Spin–orbit splitting of nonpenetrating levels: the assumption of a rigid core

Statement

One electron moves outside a closed-shell core of net charge Z. The nucleus is fixed, the electron neither overlaps the core nor exchanges with its electrons, and its g factor is 2. The spin-dependent energy is kept to order α², where α is the fine-structure constant. Atomic units are used: ħ = m = e = 4πε₀ = 1 and c = 1/α, with lengths in Bohr radii a₀ and energies in hartree. The force on the electron is −(𝐄 + 𝐯×𝐁), its orbital angular momentum is 𝐥 = 𝐫×𝐯, and its spin 𝐬 carries the magnetic moment −𝐬.

For a static central potential energy V(r) the spin–orbit operator, with the Thomas factor ½ included, is

H_so = ξ(r) 𝐥·𝐬,  ξ = (α²/2)(1/r) dV/dr.  (1)

Let ζ = ⟨ξ⟩, and let Δ be the height of the level j = l + ½ above j = l − ½. For V = −Z/r and l ≥ 1,

ζ₀ = α²Z⁴/[2n³ l(l + ½)(l + 1)],  Δ₀ = (l + ½)ζ₀ = α²Z⁴/[2n³ l(l + 1)].  (2)

Equation (2) assumes a rigid core, which does not respond to the electron and so acts as a static point charge. Drop this assumption by giving the core a dipole polarizability α_d. Take the induced dipole to follow the electron's field without lag, and admit no higher multipoles. Then, for l ≥ 2 and to first order in α_d,

ζ/ζ₀ = Δ/Δ₀ = 1 + α_d Z² C(n,l),  (3)

C(n,l) = {2/[λ(4λ − 3)]} [2P/(λ − 2) + Q/(2l + 1)],  (4)

where

λ = l(l + 1),
P = 5 − (3λ − 1)/n²,
Q = (3 − λ/n²)(5/n + S) − (6n − 2l − 1)/n²,
S = 1/(l − ½) + 1/l + 1/(l + ½) + 1/(l + 1) + 1/(l + 3/2).

C is positive, so polarization widens the doublet. The correction comes from the change of the radial function, because the electric and magnetic fields of the induced dipole contribute equal and opposite terms to ξ.

Where the assumption enters

The electric field at the electron is 𝐄 = ∇V. If there is no magnetic field in the frame of the nucleus, the field in the electron's rest frame is, to first order in 𝐯,

𝐁′ = α² 𝐄×𝐯 = α²(1/r)(dV/dr) 𝐥,

and the spin has the energy 𝐬·𝐁′. The rest frame has the acceleration 𝐚 = −∇V and turns with the Thomas angular velocity

𝛚 = (α²/2) 𝐚×𝐯 = −𝐁′/2.

This adds the energy 𝐬·𝛚, and the sum is (1). The operator 𝐥·𝐬 has the value l/2 for j = l + ½ and −(l + 1)/2 for j = l − ½, so Δ = (l + ½)ζ.

The average of ξ follows from two properties of the radial Hamiltonian −½ d²/dr² + λ/(2r²) + V, with eigenvalue ε. Treat l as continuous and let D be the derivative with respect to l at a fixed number of radial nodes. Since n − l is then fixed, D = ∂/∂l + ∂/∂n. The Hellmann–Feynman theorem gives

⟨r⁻²⟩ = 2Dε/(2l + 1).  (5)

For l ≥ 1 the mean radial force, centrifugal part included, vanishes in a bound state:

λ⟨r⁻³⟩ = ⟨dV/dr⟩.  (6)

Write Mₖ for ⟨r⁻ᵏ⟩ in the Coulomb state, where ε = −Z²/(2n²). Equations (5) and (6) give

M₂ = Z²/[n³(l + ½)],  M₃ = ZM₂/λ,

and ζ₀ = α²ZM₃/2 is (2).

Rigidity has been used three times: the electric field was that of a point charge, the core produced no magnetic field, and the average was taken with a Coulomb radial function. Each of these changes at first order in α_d.

The fields of the induced dipole

The electron produces the field 𝐫/r³ at the nucleus and induces the dipole 𝐩 = α_d 𝐫/r³. The polarization energy is −α_d/2 times the square of that field, so

V = −Z/r − α_d/(2r⁴).  (7)

The electric field of the dipole at the electron is

[3𝐫(𝐫·𝐩)/r² − 𝐩]/r³ = 2α_d 𝐫/r⁶.

This is the gradient of the second term of (7). It enters both 𝐁′ and 𝛚 as in (1), and adds to ξ the term

δξ_E = α²α_d/r⁶.  (8)

The dipole changes as the electron moves, so the core carries a current element d𝐩/dt. Its part along 𝐫 produces no magnetic field at the electron. The remaining part, α_d 𝐯/r³, gives by the Biot–Savart law

𝐁 = α² (d𝐩/dt)×𝐫/r³ = −α²α_d 𝐥/r⁶.

The acceleration caused by this field is itself of order α², so it adds no Thomas term at the order kept. The energy 𝐬·𝐁 therefore contributes in full:

δξ_B = −α²α_d/r⁶.  (9)

The terms (8) and (9) cancel. The Thomas factor is needed for this, since without it (8) would be twice as large. Thus ξ keeps the form α²Z/(2r³), and

ζ/ζ₀ = ⟨r⁻³⟩/M₃,  (10)

with the average taken in the potential (7).

The change of the radial function

Because (7) is singular at the origin, first order is defined by replacing r⁴ with (r² + b²)², expanding in α_d and then letting b → 0. The radial probability density of a Coulomb state starts as r^(2l+2), so all moments up to M₆ are finite for l ≥ 2 and the limit exists.

The first-order energy shift is δε = −α_d M₄/2. Equation (5) then gives

δ⟨r⁻²⟩ = −α_d DM₄/(2l + 1).

Equation (6) becomes λ⟨r⁻³⟩ = Z⟨r⁻²⟩ + 2α_d⟨r⁻⁵⟩. Its first-order part is

δ⟨r⁻³⟩ = (α_d/λ)[2M₅ − Z DM₄/(2l + 1)].  (11)

The moments follow from Kramers' recursion for Coulomb states, valid for continuous l and 0 < k < 2l + 1:

k[(2l + 1)² − k²] Mₖ₊₂ = 4(2k − 1)Z Mₖ₊₁ − 4(k − 1)Z² Mₖ/n².

Taking k = 2, 3 and 4 in turn gives

M₄ = 2ZM₃(3 − λ/n²)/(4λ − 3),
M₅ = 2Z²M₃P/[(λ − 2)(4λ − 3)],
M₆ = (7ZM₅ − 3Z²M₄/n²)/(4λ − 15).

Written out, the first of these is

M₄ = Z⁴(3n² − λ)/[2n⁵(l − ½) l (l + ½)(l + 1)(l + 3/2)].

Its logarithmic derivative is

DM₄/M₄ = (6n − 2l − 1)/(3n² − λ) − 5/n − S,

so DM₄ = −2ZM₃Q/(4λ − 3). Inserting this and M₅ into (11), and using (10), proves (3) and (4).

For the sign, note that λ < n² in every bound state. Hence P > 2 and Q > 10/n − 6/n, and both terms of (4) are positive.

Size for the nf levels of lithium

Here Z = 1 and l = 3, and (4) becomes a cubic in 1/n:

C(n,3) = 0.006071 + (0.004762)/n − (0.03169)/n² − (0.03175)/n³.

The Li⁺ core is modelled with an assumed polarizability α_d = 0.2 a₀³. The corrections below belong to this model and scale in proportion to α_d. Energies are quoted as frequencies, after division by Planck's constant.

Level | Δ₀ (MHz) | C(n,3) | Relative change (%) | Δ − Δ₀ (kHz)
4f | 228.1 | 0.00478 | 0.0957 | 218
5f | 116.8 | 0.00550 | 0.110 | 129
6f | 67.59 | 0.00584 | 0.117 | 78.9
8f | 28.51 | 0.00611 | 0.122 | 34.8
10f | 14.60 | 0.00620 | 0.124 | 18.1

As n → ∞ the relative change tends to 0.121 %. The correction therefore falls asymptotically as n⁻³, like the interval itself, and keeps a finite share of it at high excitation.

Each of the cancelling terms (8) and (9) has the magnitude 2α_d M₆/(ZM₃) relative to Δ₀, which for 4f amounts to 190 kHz. Inserting (7) into (1) as though it were a static potential would keep (8) and miss (9), and would make the 4f correction too large by a factor of 1.87.

The cancellation of (8) by (9) matters along the whole nf series, as the plot of (Δ − Δ₀)/Δ₀ shows for Z = 1 and α_d = 0.2 a₀³, with n treated as continuous. The full result (3) rises from 0.0957 % at 4f and then stays close to its limit of 0.121 %. The static treatment, which keeps (8) and misses (9), lies higher at every n and tends to 0.310 %.

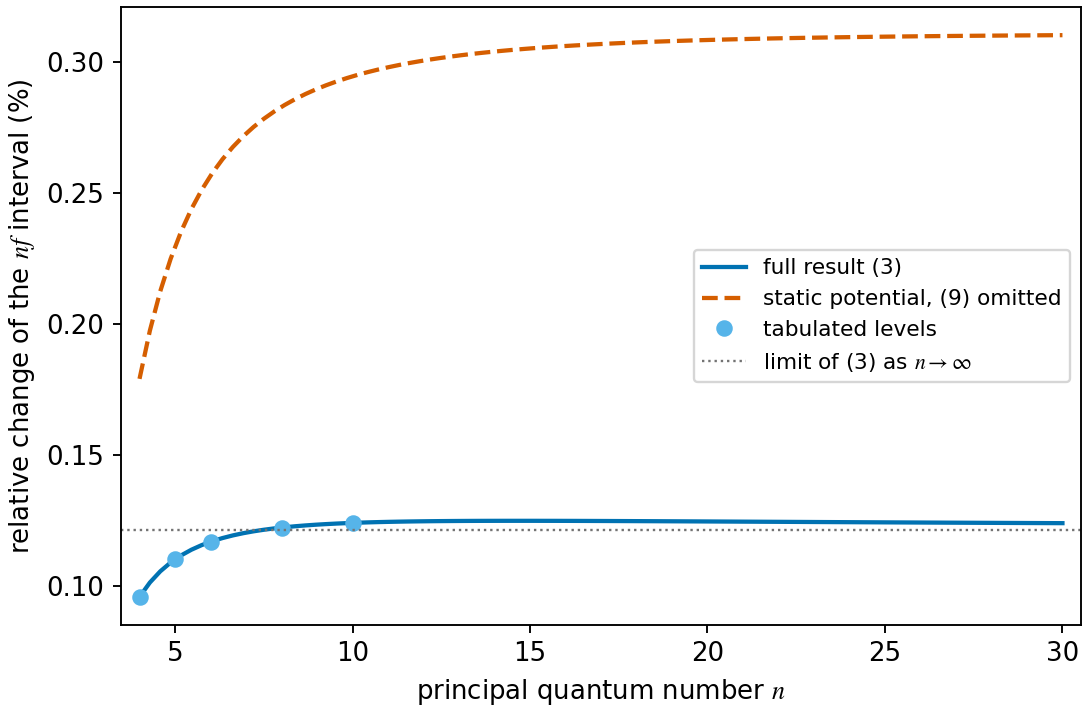

The shift δε lowers the 4f level by 24.5 GHz, which is 107 times its doublet interval. This shift is common to both values of j and drops out of Δ. A central perturbation does not mix different l, so the nearest level coupled to 4f is 5f, and the shift is the fraction 3.3 × 10⁻⁴ of that spacing. The accompanying change of the radial function widens the model's 4f doublet by 218 kHz, or 0.0957 % of the hydrogenic value.